Front threshold shift from buried-oxide charge in a fully depleted film

1. Result

Take an n-channel transistor in a fully depleted p-type film. The film lies between a front gate oxide and a buried oxide, and the substrate under the buried oxide acts as a back gate. Ionising radiation leaves trapped charge in the buried oxide. If the back surface of the film is depleted at front threshold both before and after the charge is added, the front threshold voltage changes by

ΔV_T = −Q_box C_f / [C_ox (C_f + C_box)].

Here C_ox, C_f and C_box are the capacitances per area of the front oxide, the film and the buried oxide. Q_box is the added charge per area, referred to the interface between film and buried oxide. If the back surface stays accumulated, or stays inverted, the shift is zero. Both statements are derived below, together with the shift that results when the charge carries the back surface from one state into another.

2. Premises and conventions

Geometry. All quantities depend on one coordinate. In the film, x runs from 0 at the front interface to t_f at the back interface. In the buried oxide, y runs from 0 at the film to t_box at the substrate. Both coordinates point away from the front gate, and a field E or displacement D is positive in that direction.

Capacitances. With permittivities ε_ox, ε_f and ε_box,

C_ox = ε_ox/t_ox,  C_f = ε_f/t_f,  C_box = ε_box/t_box.

Potential. Source and drain are grounded, and the film is in equilibrium with them. The potential ψ(x) is zero where the hole density would equal the acceptor density N_A. The surface potentials are ψ₁ = ψ(0) and ψ₂ = ψ(t_f).

Electrodes. The front gate is at V_G and the substrate at V_sub. The substrate is treated as an equipotential electrode, so it has no depletion layer of its own. The constant Φ₁ collects the work-function difference between front gate and film and the effect of fixed charge in the front oxide. The constant Φ₂ does the same for the substrate and for any buried-oxide charge present before irradiation. The effective back bias is

V_B = V_sub − Φ₂.

Threshold. Front threshold is the gate voltage at which ψ₁ reaches a fixed value ψ_T > 0. At this onset the electron sheet charge at the front surface is taken as zero. The definition concerns the front surface, whatever the state of the back surface.

Mobile charge. The depletion approximation is used. Where 0 < ψ < ψ_T, the film contains no mobile charge. Holes can collect in a thin sheet at the back surface when ψ₂ = 0, and electrons can do so when ψ₂ = ψ_T. In either case the sheet charge adjusts while ψ₂ stays at that value. The three back-surface states at front threshold are therefore:

accumulated: ψ₂ = 0, sheet charge Q_s ≥ 0;
depleted: 0 < ψ₂ < ψ_T, Q_s = 0;
inverted: ψ₂ = ψ_T, Q_s ≤ 0.

Added charge. The charge trapped in the buried oxide does not depend on the gate voltage. Irradiation changes nothing else: Φ₁, Φ₂, N_A, ψ_T and the layer thicknesses stay the same, and V_sub is held fixed.

Film thickness. The film satisfies

t_f ≤ √[2 ε_f ψ_T/(q N_A)],   (1)

where q is the elementary charge. Section 4 shows that this condition keeps the whole interior of the film depleted at front threshold, for each of the three back-surface states.

3. Referring the trapped charge to the film interface

Let ρ(y) be the added charge per volume in the buried oxide. A sheet trapped at the interface itself is included as a sheet at y = 0. Let D₀ be the displacement that enters the oxide from the film side, before any of the trapped charge has been crossed. Gauss's law gives the displacement at depth y:

D(y) = D₀ + ∫₀^y ρ(s) ds.

The field is D(y)/ε_box. The potential drop from the film to the substrate is the integral of the field:

ψ₂ − V_B = D₀ t_box/ε_box + (1/ε_box) ∫₀^t_box [∫₀^y ρ(s) ds] dy.

In the double integral, charge at depth s contributes for each y between s and t_box. Exchanging the order of integration therefore gives it the weight t_box − s:

∫₀^t_box [∫₀^y ρ(s) ds] dy = ∫₀^t_box ρ(s) (t_box − s) ds.

Define the referred charge

Q_box = ∫₀^t_box ρ(y) (1 − y/t_box) dy.   (2)

The drop across the buried oxide becomes

ψ₂ − V_B = (D₀ + Q_box)/C_box.   (3)

A distributed charge thus acts on the film as a sheet Q_box placed at the film interface. Charge next to the film counts in full. Charge next to the substrate counts for nothing, because its field lines end on the substrate without crossing an appreciable thickness of oxide.

Equation (3) also shows that Q_box and V_B enter together, as V_B + Q_box/C_box. Adding positive charge Q_box has the same effect on the film as raising the substrate voltage by Q_box/C_box.

4. Potential in the depleted film

The depleted film carries the charge density −qN_A. Poisson's equation is

d²ψ/dx² = q N_A/ε_f.

The solution with surface values ψ₁ and ψ₂ is

ψ(x) = ψ₁ (1 − x/t_f) + ψ₂ x/t_f − [q N_A/(2 ε_f)] x (t_f − x).   (4)

The first two terms are linear and supply the boundary values. The last term vanishes at both surfaces, and its second derivative is qN_A/ε_f.

Write Q_d = q N_A t_f for the magnitude of the acceptor charge per area. Differentiating (4), with E = −dψ/dx, gives the displacements at the two surfaces:

ε_f E(0) = C_f (ψ₁ − ψ₂) + Q_d/2,   (5)
ε_f E(t_f) = C_f (ψ₁ − ψ₂) − Q_d/2.   (6)

Their difference is Q_d, as Gauss's law requires for a film containing the charge −Q_d.

It remains to check that the film is depleted inside. At threshold ψ₁ = ψ_T, and ψ₂ lies between 0 and ψ_T. Because the second derivative of ψ is positive, ψ(x) lies below the straight line joining its end values. Hence ψ(x) < ψ_T in the interior, and no electrons appear there.

For the lower bound, drop the term with ψ₂, which is not negative:

ψ(x) ≥ (t_f − x) [ψ_T/t_f − q N_A x/(2 ε_f)].

For 0 < x < t_f the bracket is greater than ψ_T/t_f − q N_A t_f/(2 ε_f). Condition (1) makes this last expression zero or positive. Hence ψ(x) > 0 in the interior, and no holes appear there. The use of (4) is therefore consistent for all three back-surface states.

5. The front-gate equation

The front oxide carries the displacement C_ox (V_G − Φ₁ − ψ₁), with the effect of its fixed charge absorbed in Φ₁. At threshold the front surface has no electron sheet charge, so this displacement continues into the film:

C_ox (V_G − Φ₁ − ψ₁) = ε_f E(0).

Insert (5), set ψ₁ = ψ_T and call the gate voltage V_T:

V_T = Φ₁ + ψ_T + [C_f (ψ_T − ψ₂) + Q_d/2]/C_ox.   (7)

Of the quantities on the right, ψ₂ is the one that can respond to the buried-oxide charge. The rest are fixed by the premises. For any change at the back,

ΔV_T = −(C_f/C_ox) Δψ₂.   (8)

The minus sign has a direct reading. A higher back-surface potential reduces the potential drop across the film, and with it the field at the front surface. The gate then needs less voltage to hold the front surface at ψ_T.

6. The back-surface equation

At the back interface the displacement may jump by the mobile sheet charge Q_s:

D₀ = ε_f E(t_f) + Q_s.

Insert (6) with ψ₁ = ψ_T, and put the result into (3):

C_box (ψ₂ − V_B) = C_f (ψ_T − ψ₂) − Q_d/2 + Q_s + Q_box.

Collect the terms with ψ₂ on the left:

(C_f + C_box) ψ₂ = C_box V_B + C_f ψ_T − Q_d/2 + Q_box + Q_s.   (9)

It is useful to name the value that ψ₂ would take without mobile charge:

u = (C_box V_B + C_f ψ_T − Q_d/2 + Q_box)/(C_f + C_box).   (10)

Then (9) reads

Q_s = (C_f + C_box)(ψ₂ − u).   (11)

7. Shift with the back surface depleted

In the depleted state Q_s = 0, so (11) gives ψ₂ = u. Let the back surface be depleted before and after the charge is added. Since V_B, ψ_T and Q_d do not change, (10) gives

Δψ₂ = Q_box/(C_f + C_box).   (12)

Inserting this in (8) gives the result:

ΔV_T = −Q_box C_f / [C_ox (C_f + C_box)].   (13)

Positive trapped charge lowers the front threshold voltage, and negative trapped charge raises it. The doping and the back bias do not appear in (13). They decide whether the back surface is depleted, and so whether (13) applies.

The same result follows from counting charges, which makes a good check. Put a sheet Q_box at the film interface, and hold ψ₁ at ψ_T and the substrate at its voltage. The back-interface potential rises by Δψ₂. The charge on the substrate changes by −C_box Δψ₂, and the charge on the front gate by −C_f Δψ₂. The acceptor charge is fixed and there is no mobile charge, so these two changes must balance Q_box. This reproduces (12). The front gate thus receives the fraction C_f/(C_f + C_box) of the balancing charge. Dividing the change of gate charge by C_ox gives (13).

In terms of thicknesses, (13) becomes

ΔV_T = −(Q_box/C_ox) / [1 + ε_box t_f/(ε_f t_box)].   (14)

Three consequences can be read off:

- The magnitude of the shift is smaller than |Q_box|/C_ox. It approaches that value when C_box/C_f tends to zero.
- At fixed Q_box, a thicker film gives a smaller shift, because the substrate then balances a larger share of the charge.
- At fixed Q_box, a thicker front oxide gives a larger shift, in proportion to t_ox.

8. Back surface accumulated or inverted

First decide which state occurs for a given u. The sign of Q_s in (11) settles this.

Case u ≤ 0. A depleted back surface would require ψ₂ = u > 0, which is a contradiction. An inverted one would give Q_s = (C_f + C_box)(ψ_T − u) > 0, while electrons carry negative charge. The accumulated state has ψ₂ = 0 and Q_s = −(C_f + C_box) u ≥ 0, which is allowed.

Case 0 < u < ψ_T. An accumulated surface would give Q_s < 0 and an inverted one Q_s > 0, both with the wrong sign. The depleted state, with ψ₂ = u, is allowed.

Case u ≥ ψ_T. A depleted surface would require ψ₂ = u < ψ_T, a contradiction. An accumulated one would give Q_s < 0, the wrong sign for holes. The inverted state has ψ₂ = ψ_T and Q_s = −(C_f + C_box)(u − ψ_T) ≤ 0, which is allowed.

The back-surface potential therefore follows u between 0 and ψ_T and is held at these limits outside. Equation (7) gives the threshold voltage in the two held states:

accumulated: V_T = Φ₁ + ψ_T + (C_f ψ_T + Q_d/2)/C_ox,   (15)
inverted: V_T = Φ₁ + ψ_T + Q_d/(2 C_ox).   (16)

Neither expression contains Q_box. If the back surface stays accumulated, added positive charge is balanced by a loss of holes from the back sheet and by charge on the substrate. If it stays inverted, the back electron sheet grows instead. In both cases ψ₂ is unchanged, the field at the front surface is unchanged, and the coupling to the front threshold vanishes.

9. When the charge changes the state of the back surface

Let u₀ be the value of (10) before irradiation, with Q_box = 0, and let u₁ = u₀ + Q_box/(C_f + C_box) be the value afterwards. Let ψ₂₀ and ψ₂₁ be the corresponding back-surface potentials, obtained by limiting u₀ and u₁ to the range from 0 to ψ_T. Equation (8) then covers each case:

ΔV_T = −(C_f/C_ox)(ψ₂₁ − ψ₂₀).   (17)

Starting from a depleted back surface, (13) holds as long as u₁ stays between 0 and ψ_T, which means

−(C_f + C_box) ψ₂₀ < Q_box < (C_f + C_box)(ψ_T − ψ₂₀).   (18)

At the upper limit the back surface inverts. More positive charge then causes no further shift, and the threshold voltage stays at (16). The shift has by then reached

ΔV_T = −(C_f/C_ox)(ψ_T − ψ₂₀).   (19)

Starting from an accumulated back surface, positive charge causes no shift until it has raised u to zero. The charge needed for this is −(C_f + C_box) u₀, which equals the initial hole sheet charge. Beyond that point the threshold falls with the slope of (13), until the back surface inverts. The whole fall, from (15) to (16), is C_f ψ_T/C_ox.

A shift measured at one back bias therefore does not by itself determine Q_box. To obtain Q_box from (13), one must also know that the back surface was depleted before and after the exposure. The limits in back bias follow from 0 < u < ψ_T:

−(C_f ψ_T − Q_d/2 + Q_box)/C_box < V_B < ψ_T + (Q_d/2 − Q_box)/C_box.   (20)

Adding Q_box moves both limits by −Q_box/C_box. To use (13), choose a back bias that lies between the limits for the unirradiated film and also between those for the irradiated one.

10. Numerical illustration

Consider a model stack with a film of t_f = 50 nm on a buried oxide of t_box = 145 nm. The remaining parameters are assumed:

front oxide thickness: t_ox = 10 nm
relative permittivity of the film: 12
relative permittivity of both oxides: 4
acceptor density: N_A = 10¹⁷ cm⁻³
surface potential at threshold: ψ_T = 0.8 V
effective back bias: V_B = −1 V
trapped positive elementary charges per area: N_t = 3 × 10¹¹ cm⁻²
depth of the trapping layer: d = 20 nm

The trapped charge is spread evenly from the film interface to the depth d.

Step 1: full depletion. The right side of (1) is 103 nm. The film is thinner, so condition (1) is met.

Step 2: capacitances.

C_ox = 3.54 × 10⁻⁷ F/cm²
C_f = 2.13 × 10⁻⁷ F/cm²
C_box = 2.44 × 10⁻⁸ F/cm²

Step 3: referred charge. For an even distribution, (2) gives the weight 1 − d/(2 t_box) = 0.931. Hence Q_box = q N_t [1 − d/(2 t_box)] = 4.48 × 10⁻⁸ C/cm².

Step 4: state of the back surface. The acceptor charge is Q_d = 8.01 × 10⁻⁸ C/cm². Equation (10) gives ψ₂ = 0.445 V before irradiation and ψ₂ = 0.634 V afterwards. Both values lie between 0 and ψ_T, so the back surface is depleted in both cases and (13) applies.

Step 5: threshold shift. The fraction C_f/(C_f + C_box) is 0.897, and (13) gives

ΔV_T = −113 mV.

Step 6: limit of the linear shift. By (18), the back surface inverts when the referred charge reaches 5.24 × 10¹¹ elementary charges per cm². By (19), the shift has then reached −213 mV, and in this model further positive charge leaves the front threshold where it is.

Step 6 is illustrated by a plot of ΔV_T against the referred charge Q_box/q at V_B = −1 V, with a second curve for V_B = −8 V and all other parameters of the stack unchanged. At the first bias the threshold falls linearly from the start and levels off when the back surface inverts. At the second the back surface is initially accumulated, so the threshold stays put until the holes there are used up, then falls with the same slope to a larger final shift.

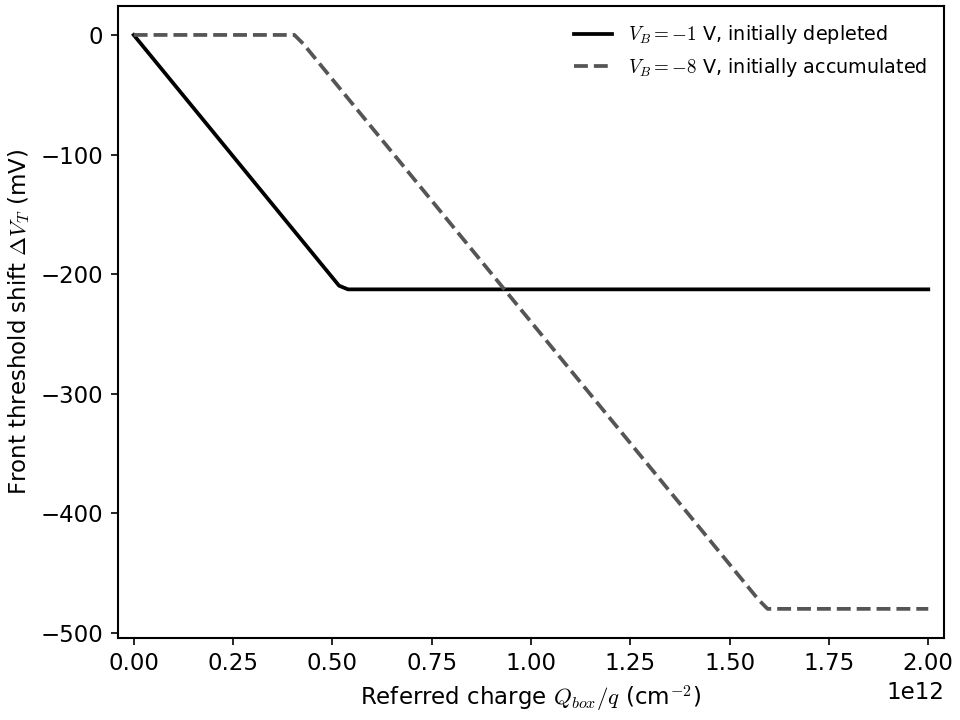

